## Emissivity and conductivity from the limiting pull rate of a seed neck

### The model

A straight cylindrical neck of radius $R$ is pulled upward at speed $v$ from a melt, with a flat, stationary interface at height $x=0$ and temperature $T_m$. The premises are:

- The neck is opaque and gray with emissivity $\varepsilon$, and it radiates to surroundings whose emission is set to zero.
- It is thin enough for $T$ to depend on $x$ alone, and so long that $T$ and the axial heat flux vanish at its far end.
- Its conductivity is $k=k_mT_m/T$.
- Advected sensible heat is left out of the balance.

Count the heat flux $q=-k\,dT/dx$ positive upward. In the steady state the loss through the side wall gives

$$\frac{dq}{dx}=-\frac{2\sigma\varepsilon T^4}{R},$$

where $\sigma$ is the Stefan–Boltzmann constant. Multiplication by $q$ makes both sides total derivatives:

$$\frac{d}{dx}\frac{q^2}{2}=\frac{2\sigma\varepsilon k_mT_m}{R}\,T^3\frac{dT}{dx}
\quad\Rightarrow\quad
q^2=\frac{\sigma\varepsilon k_mT_m}{R}\,T^4 .$$

The integration constant is zero because $q$ and $T$ vanish together at the far end.

Let $\rho_s$ be the crystal density, $L$ the latent heat per unit mass and $q_l\ge 0$ the heat flux from the melt into the interface. Then $\rho_sLv=q(0)-q_l$. The pull rate is largest without melt superheat, when $q_l=0$:

$$v_{\max}=\frac{1}{\rho_sL}\sqrt{\frac{\sigma\varepsilon k_mT_m^5}{R}} .$$

With the other parameters fixed, $v_{\max}\propto R^{-1/2}$. A measured $v_{\max}$ determines the product $\varepsilon k_m$, but not its factors. The temperature profile separates them. Taking the positive root for $q$ and integrating once more gives

$$\frac{T_m^2}{T^2}=1+\frac{x}{\ell},\qquad
\ell=\frac12\sqrt{\frac{Rk_m}{\sigma\varepsilon T_m^3}} .$$

### Problem

A model silicon neck has a diameter of 5 mm. Its assumed parameters are $T_m=$ 1700 K, $\rho_s=$ 2.3 g/cm³ and $L=$ 1800 J/g. The following data are made for this exercise and rounded as readings are. The pull rate, extrapolated to zero heat flux from the melt, is $v_{\max}=$ 0.451 ± 0.007 mm/s. The temperatures along the neck are

| $x$ (mm) | $T$ (K) |
|---|---|
| 5 | 1389 |
| 10 | 1197 |
| 15 | 1075 |
| 20 | 977 |

Each temperature has a standard uncertainty $s_T=$ 4 K, and the uncertainty of $v_{\max}$ is also a standard one. All errors are independent; the positions, the diameter and the assumed parameters are held fixed. Find $k_m$ and $\varepsilon$ with their uncertainties and their correlation.

### Solution

**Decay length.** Define $y_i=T_m^2/T_i^2-1$. The model predicts $y_i=g x_i$ with $g=1/\ell$. To first order, the uncertainty of $y_i$ is $2T_m^2s_T/T_i^3$, so the least-squares weights are proportional to $T_i^6$. Minimizing the weighted sum of squares gives

$$g=\frac{\sum_i T_i^6x_iy_i}{\sum_i T_i^6x_i^2},\qquad
s_g=\frac{2T_m^2s_T}{\sqrt{\sum_i T_i^6x_i^2}} .$$

The weights also contain the readings, but their variation multiplies the residuals $y_i-gx_i$. These vanish for error-free model data, so the variation does not enter $s_g$ at first order.

The data give $\ell=$ 9.92 ± 0.07 mm. The sum of the squared residuals, each residual divided by its uncertainty, is 1.5. This is below 3, the expected value to first order for four readings and one fitted slope.

**Parameters.** The interface flux is $q_m=\rho_sLv_{\max}=$ 187 W/cm². Differentiating the profile at $x=0$ gives $q_m=k_mT_m/(2\ell)$. Equating the heat entering the neck to the heat radiated by its side wall gives $Rq_m=2\sigma\varepsilon\ell T_m^4$. Hence

$$k_m=\frac{2\ell\rho_sLv_{\max}}{T_m},\qquad
\varepsilon=\frac{R\rho_sLv_{\max}}{2\sigma\ell T_m^4}.$$

**Errors.** Let $r_v$ and $r_\ell$ be the relative uncertainties of $v_{\max}$ and $\ell$; to first order $r_\ell=s_g/g$. The logarithmic differentials are

$$\frac{\delta k_m}{k_m}=\frac{\delta v_{\max}}{v_{\max}}+\frac{\delta\ell}{\ell},\qquad
\frac{\delta\varepsilon}{\varepsilon}=\frac{\delta v_{\max}}{v_{\max}}-\frac{\delta\ell}{\ell}.$$

Both parameters therefore have the relative uncertainty $\sqrt{r_v^2+r_\ell^2}$, and their correlation coefficient is

$$C=\frac{r_v^2-r_\ell^2}{r_v^2+r_\ell^2}.$$

Here $r_v=$ 1.6% and $r_\ell=$ 0.67%. The results for the model neck are

- $k_m=$ 21.8 ± 0.4 W/(m K)
- $\varepsilon=$ 0.497 ± 0.008
- $C=$ 0.69

The correlation is positive because the pull rate has the larger relative error. The product $\varepsilon k_m\propto v_{\max}^2$ has relative uncertainty $2r_v$, while the ratio $k_m/\varepsilon\propto\ell^2$ has $2r_\ell$. More precise thermometry thus improves the ratio and leaves the uncertainty of the product unchanged.

Only the middle curve follows the temperature readings. It is the profile $T(x)$ with the fitted $k_m$ and $\varepsilon$; for the other two, one parameter is doubled and the other halved. All three have the same product $\varepsilon k_m$ and therefore the same $v_{\max}$, with the diameter of 5 mm, $T_m=$ 1700 K, $\rho_s$ and $L$ held fixed.

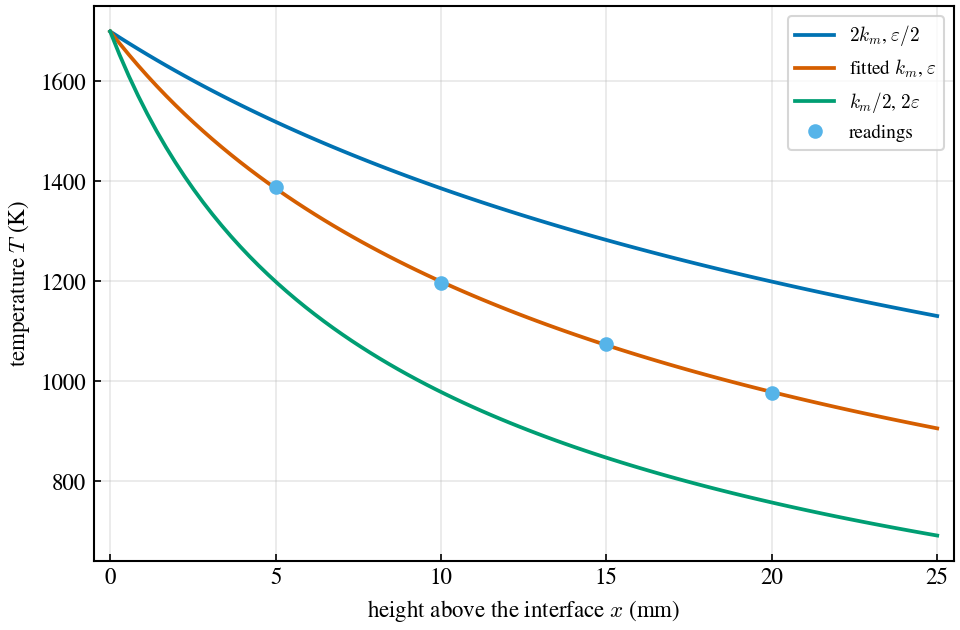

**Another diameter.** For a neck of 8 mm diameter with the same material parameters, the model gives $v_{\max}=$ 0.357 ± 0.006 mm/s. The error of $\ell$ cancels in this prediction, since $v_{\max}$ depends on $\varepsilon$ and $k_m$ through their product.